Two-band model on a square lattice, $a=4$ Å, with $\mathbf d=(\lambda\sin k_xa,\ \lambda\sin k_ya,\ m+t(2-\cos k_xa-\cos k_ya))$ multiplying the Pauli matrices and $\lambda=t=0.5$ eV. I ran the lower band's Berry curvature $\Omega$ for three values of $m$. In (b) the square grows until it fills the Brillouin zone at the right edge.

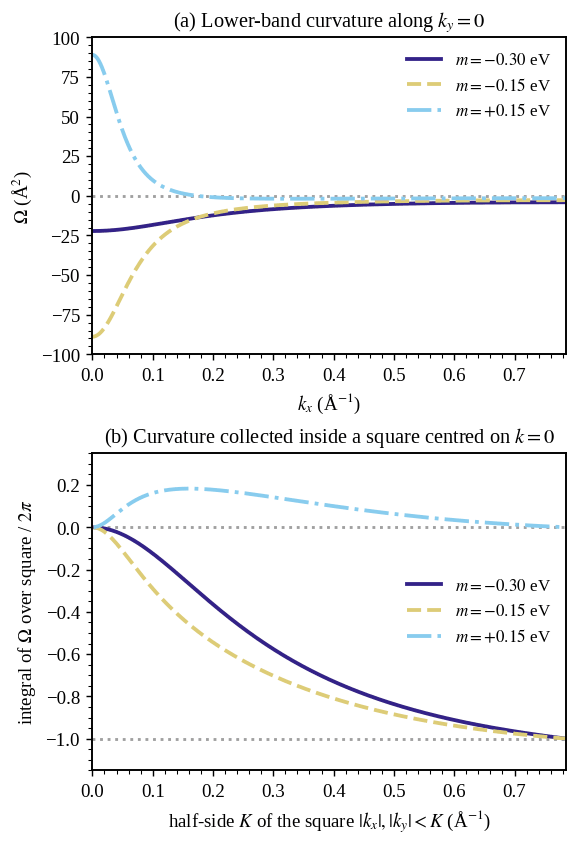

Start at $k=0$ in (a). The dashed and dash-dotted curves are mirror images there, as $\Omega(0)=\mathrm{sgn}(m)\,a^2\lambda^2/2m^2$ requires. Follow them outward and the mirror breaks: the dash-dotted curve crosses zero and joins the others on the negative side. So there is a part that flips with $m$ and a part that doesn't.

Panel (b) weighs them. At the right edge, half the difference between these two curves is the flipping part, and half their sum is the part that stays. I get $\tfrac12$ for the first. Can I predict the second without integrating?

Try counting Dirac points. Each point where $\sin k_xa=\sin k_ya=0$ gets $\tfrac12\,\mathrm{sgn}(\cos k_xa\cos k_ya)\,\mathrm{sgn}(d_z)$. Away from $k=0$, $d_z$ is $m+2t$, $m+2t$ and $m+4t$, positive for all three runs:

$$-\tfrac12-\tfrac12+\tfrac12=-\tfrac12 .$$

Add $\mathrm{sgn}(m)/2$ from $k=0$ and compare with where the curves end. It works for both signs.

The solid curve adds the last piece. Doubling $|m|$ makes the dip at $k=0$ four times shallower, and in (b) the total builds up more slowly, yet it arrives at the same endpoint as the dashed one. Gap size sets how the curvature is spread; the signs set the total.

One caution for myself: the halves are bookkeeping, not separate regions. The dash-dotted curve in (b) turns over far below $\tfrac12$, because at this $m$ the central peak is still collecting weight when the negative background overtakes it. Only as $m\to0^+$ should that maximum approach $\tfrac12$.